\section*{Transitional tube conductance and the Knudsen minimum}

\subsection*{Statement}

A gas of molecular mass $m$, temperature $T$ and viscosity $\eta$ flows through a long round tube of radius $R$, diameter $d=2R$ and length $L$. With the mass flow rate $\dot M>0$ toward $+z$ and $dp/dz<0$, define
\begin{equation}
v_0=\sqrt{\frac{2kT}{m}},\qquad \delta=\frac{pR}{\eta v_0},\qquad
G=\frac{v_0\dot M}{\pi R^3\,|dp/dz|}.
\label{def}
\end{equation}
The reduced flow rate $G$ depends on $\delta$ with the limits
\begin{equation}
G=G_0+\delta\ln\delta+O(\delta)\quad(\delta\to0),\qquad G_0=\frac{8}{3\sqrt\pi},
\label{low}
\end{equation}
\begin{equation}
G=\frac{\delta}{4}+\sigma+o(1)\quad(\delta\to\infty),
\label{high}
\end{equation}
where $\sigma$ is the viscous slip coefficient, with the assumed value 1.02 for diffusely reflecting walls. These limits force a minimum of $G$ below $G_0$ at some finite $\delta>0$. They do not fix its position.

A position follows from Knudsen's interpolation for the conductance $C$ at mean pressure $\bar p$,
\begin{equation}
C=C_{\rm visc}+C_{\rm mol}\,\frac{1+x}{1+\beta x},\qquad
x=\sqrt{\frac{m}{kT}}\,\frac{d\,\bar p}{\eta},
\label{knudsen}
\end{equation}
with the assumed coefficient $\beta=$ 1.24. Its minimum lies at
\begin{equation}
\delta_*=\frac{\sqrt{8\sqrt2\,(\beta-1)G_0}-1}{2\sqrt2\,\beta},
\label{star}
\end{equation}
which is 0.291.

\subsection*{Premises}

\begin{enumerate}
\item The flow is steady and isothermal, end effects are left out, and the pressure difference $\Delta p$ is small against $\bar p$.
\item Collisions follow the Bhatnagar--Gross--Krook (BGK) model with frequency $\nu=p/\eta$.
\item Walls reflect diffusely at temperature $T$, without net absorption.
\item As $\delta\to\infty$, $G$ approaches the result of Stokes flow with a slip condition, up to terms that vanish. $G$ is continuous in $\delta$, and the velocity profile is bounded.
\item Equation \eqref{knudsen} is adopted as an interpolation rule; it is not derived from the BGK model.
\end{enumerate}

\subsection*{Proof of the low-pressure limit}

\paragraph{Kinetic equation.} Measure lengths in $R$ and velocities in $v_0$. Let $\xi=(R/p)\,dp/dz$, let $\boldsymbol\rho$ be the position in the cross-section and $\mathbf c$ the transverse velocity, with $c=|\mathbf c|$. To first order in $\xi$ write
\begin{equation}
f=f_0\left[1+\xi z-\xi c_z\,\varphi(\boldsymbol\rho,\mathbf c)\right],
\end{equation}
where $f_0$ is a Maxwellian at rest. The last term is odd in $c_z$, so it changes neither density, temperature nor the flux onto the wall. Denote by $\langle\cdot\rangle$ the average with weight $e^{-c^2}/\pi$ over $\mathbf c$, and let $\psi=\langle\varphi\rangle$. Since the mean of $c_z^2$ is $1/2$, the axial gas velocity is $-\xi v_0\psi/2$. The local Maxwellian in the collision term is therefore $f_0[1+\xi z-\xi c_z\psi]$. Because $\nu R/v_0=\delta$, the BGK equation becomes
\begin{equation}
\mathbf c\cdot\nabla\varphi+\delta\varphi=1+\delta\psi,
\label{bgk}
\end{equation}
with $\varphi=0$ for molecules leaving the wall. The mass density is $2p/v_0^2$. Integrating the velocity over the cross-section and inserting the result in \eqref{def} gives
\begin{equation}
G=\frac1\pi\int\psi\,d^2\rho .
\label{Gpsi}
\end{equation}

\paragraph{Integration along the path.} Let $s$ be the distance from $\boldsymbol\rho$ back to the wall along $-\mathbf c$. Equation \eqref{bgk} integrates to
\begin{equation}
\varphi=\frac{1-e^{-\delta s/c}}{\delta}
+\delta\int_0^{s/c}e^{-\delta t}\,\psi(\boldsymbol\rho-\mathbf c t)\,dt .
\label{path}
\end{equation}

\paragraph{Free molecular value.} For $\delta\to0$ the first term tends to $s/c$. For a fixed direction, slice the disc into chords at distance $y$ from the centre, of length $\ell=2\sqrt{1-y^2}$. Each chord contributes $\int_0^\ell s\,ds=\ell^2/2$. All directions are equivalent and supply a factor $2\pi$, so
\begin{equation}
\frac1\pi\int\left\langle\frac sc\right\rangle d^2\rho
=\frac2\pi\int_0^\infty e^{-c^2}dc\int_{-1}^{1}\frac{\ell^2}{2}\,dy
=\frac2\pi\cdot\frac{\sqrt\pi}{2}\cdot\frac83=G_0 .
\label{free}
\end{equation}

\paragraph{The second term of \eqref{path} is $O(\delta)$ in $G$.} Let $M=\sup|\psi|$. Then $|\varphi|\le(1+\delta M)s/c$. With $s\le2$ and $\langle1/c\rangle=\sqrt\pi$ this gives $M\le2\sqrt\pi(1+\delta M)$, hence $M\le2\sqrt\pi/(1-2\sqrt\pi\,\delta)$ for $2\sqrt\pi\,\delta<1$. By \eqref{free} the second term changes $G$ by at most $\delta MG_0=O(\delta)$.

\paragraph{The logarithm.} The first term of \eqref{path} requires, with $a=\delta s$,
\begin{equation}
J(a)=\int_0^\infty c\,e^{-c^2}\left(1-e^{-a/c}\right)dc .
\end{equation}
Here $J(0)=0$, $J'(0)=\sqrt\pi/2$ and
\begin{equation}
J''(a)=-\int_0^\infty e^{-c^2-a/c}\,\frac{dc}{c}.
\end{equation}
The part from $c>1$ is bounded. For $c<1$, replacing $e^{-c^2}$ by 1 makes a bounded error, and the substitution $t=a/c$ leaves $-\int_a^\infty e^{-t}dt/t=\ln a+O(1)$. Thus $J''=\ln a+O(1)$, and two integrations give
\begin{equation}
J(a)=\frac{\sqrt\pi}{2}\,a+\frac{a^2}{2}\ln a+O(a^2).
\end{equation}
Divide by $\delta$ and use $\ln a=\ln\delta+\ln s$, where $s^2\ln s$ is bounded. The logarithmic part of $G$ is
\begin{equation}
\frac2\pi\,\frac{\delta\ln\delta}{2}\int_{-1}^1\frac{\ell^3}{3}\,dy
=\frac{8\,\delta\ln\delta}{3\pi}\int_{-1}^1(1-y^2)^{3/2}dy
=\delta\ln\delta ,
\end{equation}
because the last integral equals $3\pi/8$. This proves \eqref{low}. The term is negative for $0<\delta<1$: it comes from collisions that interrupt the long flights of molecules with small transverse speed.

\subsection*{Proof of the high-pressure limit}

With radial coordinate $r$, Stokes flow obeys $(\eta/r)\,d(r\,du/dr)/dr=dp/dz$. The slip condition is $u(R)=-\sigma(\eta v_0/p)\,du/dr$ at $r=R$. The solution that is regular on the axis is
\begin{equation}
u=\left|\frac{dp}{dz}\right|\left[\frac{R^2-r^2}{4\eta}+\frac{\sigma v_0R}{2p}\right].
\end{equation}
Multiplying by the mass density $2p/v_0^2$ and integrating over the cross-section,
\begin{equation}
\dot M=\frac{2p}{v_0^2}\left|\frac{dp}{dz}\right|
\left[\frac{\pi R^4}{8\eta}+\frac{\pi\sigma v_0R^3}{2p}\right],
\end{equation}
and \eqref{def} turns this into $G=\delta/4+\sigma$. Premise 4 then gives \eqref{high}.

\subsection*{Existence of the minimum}

By \eqref{low}, $(G-G_0)/\delta=\ln\delta+O(1)$, which tends to $-\infty$ as $\delta\to0$. Hence $G<G_0$ for small positive $\delta$. By \eqref{high} there is a $\delta_2$ with $G>G_0$ for all $\delta\ge\delta_2$. The continuous function $G$ takes its least value on $[0,\delta_2]$. That value is below $G_0$, so it is taken strictly inside the interval and is also the least value over all $\delta\ge0$.

\subsection*{Position from the interpolation}

The throughput $Q=C\Delta p$ is related to the mass flow by $\dot M=2Q/v_0^2$, so \eqref{def} gives
\begin{equation}
C=\frac{\pi R^3v_0}{2L}\,G .
\label{C}
\end{equation}
The terms $\delta/4$ and $G_0$ correspond to
\begin{equation}
C_{\rm visc}=\frac{\pi d^4\bar p}{128\,\eta L},\qquad
C_{\rm mol}=\frac{\pi d^3}{12L}\sqrt{\frac{8kT}{\pi m}} .
\end{equation}
Since $\sqrt{m/kT}=\sqrt2/v_0$ and $d=2R$, we have $x=2\sqrt2\,\delta$, with $\delta$ taken at $\bar p$. Equation \eqref{knudsen} becomes
\begin{equation}
G_K(\delta)=\frac\delta4+G_0\,\frac{1+2\sqrt2\,\delta}{1+2\sqrt2\,\beta\delta}.
\label{GK}
\end{equation}
Its derivatives are
\begin{equation}
G_K'=\frac14-\frac{2\sqrt2(\beta-1)G_0}{(1+2\sqrt2\,\beta\delta)^2},\qquad
G_K''=\frac{16\beta(\beta-1)G_0}{(1+2\sqrt2\,\beta\delta)^3}.
\end{equation}
For $\beta>1$ the second derivative is positive, so there is at most one minimum. Setting $G_K'=0$ gives \eqref{star}, which is positive because $8\sqrt2(\beta-1)G_0=$ 4.09 exceeds 1.

The minimum of $G_K$ is shallow: at $\delta_*$ the curve lies only 4.94 \% below the free molecular value $G_0$. The plot shows \eqref{GK} against $\delta$ on a logarithmic scale, with $\beta=$ 1.24 held fixed. Toward small $\delta$ the curve levels off at $G_0$, and beyond the minimum it rises through $G_0$ again.

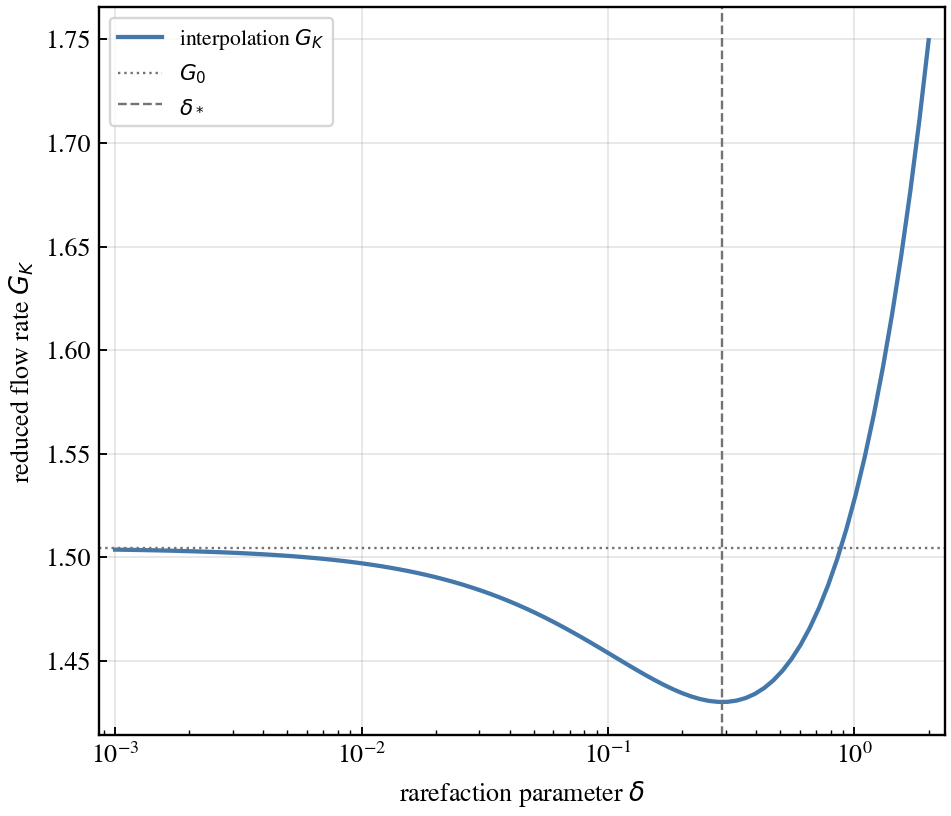

The interpolation shares the value $G_0$ at $\delta=0$ and the slope $1/4$ at large $\delta$ with \eqref{low} and \eqref{high}. Its initial slope is finite, in contrast to \eqref{low}. Its constant at large $\delta$ is $G_0/\beta=$ 1.21, larger than the assumed $\sigma$.

\subsection*{Numerical illustration: air in a load-lock line}

Air, with mean molecular mass 29 amu, flows at 300 K through the 25 mm pump line of a wafer load lock, at mean pressures from 0.05 to 50 Pa. The model takes an assumed viscosity of 1.8 × 10⁻⁵ Pa s and an assumed length of 1 m. Then $v_0$ is 415 m/s, and \eqref{GK} with \eqref{C} gives:

\begin{center}
\begin{tabular}{llll}
$\bar p$ (Pa) & $\delta$ & $G_K$ & $C$ (m$^3$/s)\\
\hline
0.05 & 0.0837 & 1.46 & 0.00186\\
0.174 & 0.291 & 1.43 & 0.00182\\
50 & 83.7 & 22.1 & 0.0282
\end{tabular}
\end{center}

The middle row is the minimum, at $\bar p=\delta_*\eta v_0/R$. The free molecular conductance is 0.00191 m$^3$/s, and the minimum lies 4.94 \% below it. At the upper end of the pressure range the model line conducts 15.5 times as much as at the minimum.